# Net defect flux through a wafer nitrided on the front

Dear colleague,

When an interstitial and a vacancy annihilate, each population loses one member. The difference of their two fluxes therefore passes through the interior of your wafer unchanged, whatever the recombination rate. Below I derive this, check it on a model with a single free site, and turn it into two things you can measure.

## The general statement

Let $C_I$ and $C_V$ be the concentrations of interstitials and vacancies, $C_I^*$ and $C_V^*$ their equilibrium values, and $S_I=C_I/C_I^*$, $S_V=C_V/C_V^*$ the supersaturations. I assume steady state, uniform temperature, uniform diffusivities and equilibrium values, no drift, and an interior where defects appear and vanish in pairs alone. With the fluxes $J_I=-D_I\nabla C_I$ and $J_V=-D_V\nabla C_V$, the balances are

$$D_I\nabla^2C_I=R,\qquad D_V\nabla^2C_V=R,\qquad R=k\,(C_IC_V-C_I^*C_V^*).$$

Here $R$ is the net rate of pair recombination per volume. Subtracting the balances removes it:

$$\nabla^2P=0,\qquad P=D_IC_I-D_VC_V,\qquad J_I-J_V=-\nabla P.$$

So $P$ is harmonic for every $k$. In a wafer that varies with depth alone, $P$ is a straight line and $J_I-J_V$ is the same at every depth.

To get the supersaturation from $P$ we need one more premise, local pair equilibrium, $S_IS_V=1$. With $a=D_IC_I^*$ and $b=D_VC_V^*$ it gives $P=aS_I-b/S_I$, or $aS_I^2-PS_I-b=0$. The product of the two roots is $-b/a$, so one root is positive:

$$S_I=\frac{P+\sqrt{P^2+4ab}}{2a}.$$

The two parts thus rest on different premises: the straight line needs no assumption about $k$, while the square root needs pair equilibrium.

## What the two surfaces do

Depth $x$ runs from the front, $x=0$, to the back, $x=L$, and a positive flux points to the back. I model the nitrided front as a surface that holds a vacancy supersaturation $v_0$ and, in pair equilibrium with it, $u_0=1/v_0$ for the interstitials. By an inert back I mean a surface that does not react but exchanges defects fast enough to hold both at equilibrium, $u_2=v_2=1$. A back that blocks defects is a different boundary condition, to which I return below.

## One free site

Put three sites at the front, at mid-depth and at the back, with spacing $h=L/2$. The surfaces fix the outer two. The middle site has two unknowns, $u=S_I$ and $v=S_V$. Its balances are

$$u_0-2u+u_2=K(uv-1),\qquad b\,(v_0-2v+v_2)=aK(uv-1),\qquad K=\frac{k\,h^2C_V^*}{D_I}.$$

The number $K$ measures recombination against diffusion between sites. Multiply the first balance by $a$ and subtract the second. The right-hand sides cancel, and the middle site has

$$P_1=au-bv=\frac{P_0+P_2}{2}.$$

This is the harmonic property on three sites, and it holds for every $K$.

Now write $\bar u=(u_0+u_2)/2$ and $\bar v=(v_0+v_2)/2$, and insert $v=(au-P_1)/b$ into the first balance. With $\varepsilon=2/K$ this becomes

$$au^2-(P_1-\varepsilon b)\,u-b\,(1+\varepsilon\bar u)=0,$$

$$u=\frac{P_1-\varepsilon b+\sqrt{(P_1-\varepsilon b)^2+4ab\,(1+\varepsilon\bar u)}}{2a}.$$

The constant term of the quadratic is negative, so it has one positive root, the one shown. The vacancy balance, solved for $v=(2b\bar v+aK)/(2b+aKu)$, shows that $v$ is positive too.

For $K\to\infty$ we have $\varepsilon\to0$, and the solution becomes the general square root with $P=P_1$. Pair equilibrium need not be put in by hand here: the first balance reads $uv-1=2(\bar u-u)/K$, and its right-hand side vanishes in this limit because $u$ stays finite.

The approach to the limit has a definite direction. Since $u_0v_0=u_2v_2=1$, the averages obey $\bar u\bar v\ge1$. If $uv$ were below 1, the balances would require $u>\bar u$ and $v>\bar v$, hence $uv>1$, a contradiction. So $uv\ge1$, which gives $u\le\bar u$ and also $au^2-P_1u-b\ge0$. With $S_\infty$ for the fast-recombination value, this means

$$S_\infty\le u\le\bar u,\qquad u=S_\infty+\frac{2}{K}\,\frac{b\,(\bar u-S_\infty)}{aS_\infty+b/S_\infty}+O(K^{-2}).$$

## Numbers

Take a model wafer of thickness 0.05 cm with assumed transport products $a=$ 10⁸ cm⁻¹ s⁻¹ and $b=$ 5 × 10⁷ cm⁻¹ s⁻¹, and an assumed front value $v_0=$ 4, so that $u_0=$ 0.250. All numbers below belong to this model. The surfaces give $P_0/a=$ −1.75 and $P_2/a=$ 0.500.

For finite $K$ I solved the two site balances without using $P$ and formed $P_1$ afterwards; the last row is the limit, computed from $P_1$:

| $K$ | $S_I$ | $S_V$ | $S_IS_V$ | $P_1/a$ |
|---|---|---|---|---|
| 0 | 0.6250 | 2.500 | 1.562 | −0.6250 |
| 1 | 0.5236 | 2.297 | 1.203 | −0.6250 |
| 10 | 0.4705 | 2.191 | 1.031 | −0.6250 |
| 100 | 0.4616 | 2.173 | 1.003 | −0.6250 |
| $\infty$ | 0.4606 | 2.171 | 1.000 | −0.6250 |

Both supersaturations fall as recombination gets stronger, but the last column stays put.

The fluxes show the same thing from the other side. For $K\to\infty$, in cm⁻² s⁻¹:

| Link | $J_I$ | $J_V$ | $J_I-J_V$ |
|---|---|---|---|
| front to middle | −8.42 × 10⁸ | 3.66 × 10⁹ | −4.50 × 10⁹ |
| middle to back | −2.16 × 10⁹ | 2.34 × 10⁹ | −4.50 × 10⁹ |

Vacancies move from the front to the back, and interstitials move from the back to the front. At the middle site a net 1.32 × 10⁹ pairs per cm² and second annihilate. Each flux changes by that amount between the links, and the difference does not.

## Comparison with the continuous wafer

In the continuous wafer the same surface values give

$$P(x)=P_0+(P_2-P_0)\,\frac{x}{L}.$$

At $x=L/2$ this equals the $P_1$ of the single site, for any recombination rate in either description. Under pair equilibrium the mid-depth $S_I$ agrees as well, because it is the same function of $P$. More sites would not alter this: each interior site obeys $P_{j-1}-2P_j+P_{j+1}=0$, which puts all of them on the same line.

The supersaturation itself is not a straight line. Differentiating $P=aS_I-b/S_I$ twice, with $P''=0$, gives

$$S_I''=\frac{2b\,(S_I')^2}{S_I\,(aS_I^2+b)}.$$

This is positive wherever $S_I$ varies, so pairs recombine on balance throughout the wafer, at the rate $R=aS_I''$.

Depth $x$ runs from the nitrided front to the equilibrating back in the plot of $S_I$, $S_V$ and $P/a$ under pair equilibrium, with $a=$ 10⁸ cm⁻¹ s⁻¹, $b=$ 5 × 10⁷ cm⁻¹ s⁻¹, $v_0=$ 4 and $L=$ 0.05 cm held fixed. Both supersaturations follow curves that bend upward, while $P/a$ is a straight line.

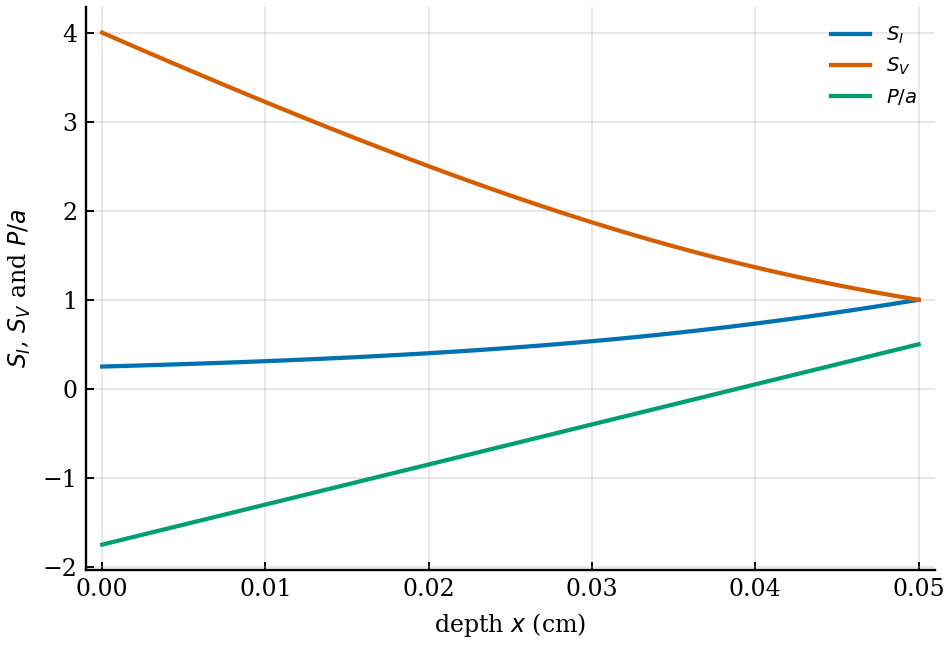

## If the back blocks defects

Suppose the back lets neither defect through. Then $J_I-J_V=0$ at $x=L$, hence at every depth, and $P=P_0$ throughout. Under pair equilibrium the whole wafer takes the front value $S_I=$ 0.250, whereas the equilibrating back gives 0.461 at mid-depth. The word "inert" does not settle which case you have. A mid-depth reading does, once the front value, $a$ and $b$ are known.

## Two uses in your experiment

**The ratio $b/a$ from three depths.** Suppose you know $S_I$ at the front, middle and back, and pair equilibrium holds. The straightness of $P$ then gives

$$\frac ba=\frac{S_0-2S_1+S_2}{1/S_0-2/S_1+1/S_2},$$

where $S_0,S_1,S_2$ are the three values of $S_I$. No rate coefficient enters, but $S_I$ must vary with depth, since otherwise both differences vanish. The model values return 0.500, the ratio put in. The price is sensitivity: a mid-depth reading that is 5 percent too high would return 0.327.

**Stacking faults as probes of $P$.** An extrinsic fault is an extra layer of atoms. It gains an atom with each interstitial absorbed at its edge and loses one with each vacancy. Let the edge be straight and hold $S_I=S_e$, $S_V=1/S_e$ at a core radius $r_c$. Adding an atom costs fault energy, so $S_e>1$. Let $P$ have its wafer value on a cylinder of radius $r_o$ around the edge, and let the faults be sparse enough to leave the wafer profile as it was. Between the two radii $P$ is again harmonic, recombination included, so it is linear in $\ln r$. The number of atoms gained per edge length and time is

$$\dot N=\frac{2\pi\,(P-P_e)}{\ln(r_o/r_c)},\qquad P_e=aS_e-\frac{b}{S_e}.$$

Growth or shrinkage thus reads $P$ itself, and identical faults at different depths have rates on a straight line.

In a wafer with both surfaces inert, $P=a-b$. This lies below $P_e$, because $aS-b/S$ increases with $S$, so the fault shrinks. Nitriding the front lowers $P$ further. With an assumed $S_e=$ 1.2, a mid-depth fault then shrinks 4.97 times as fast as in the wafer with two inert surfaces. If the back of the nitrided wafer blocks defects instead, the factor is 8.94. Comparing the shrinkage of identical faults near the two surfaces, yet farther from them than $r_o$, tells you which back you have without a value for $k$: equal rates mean a blocking back, and faster shrinkage towards the front means an equilibrating one.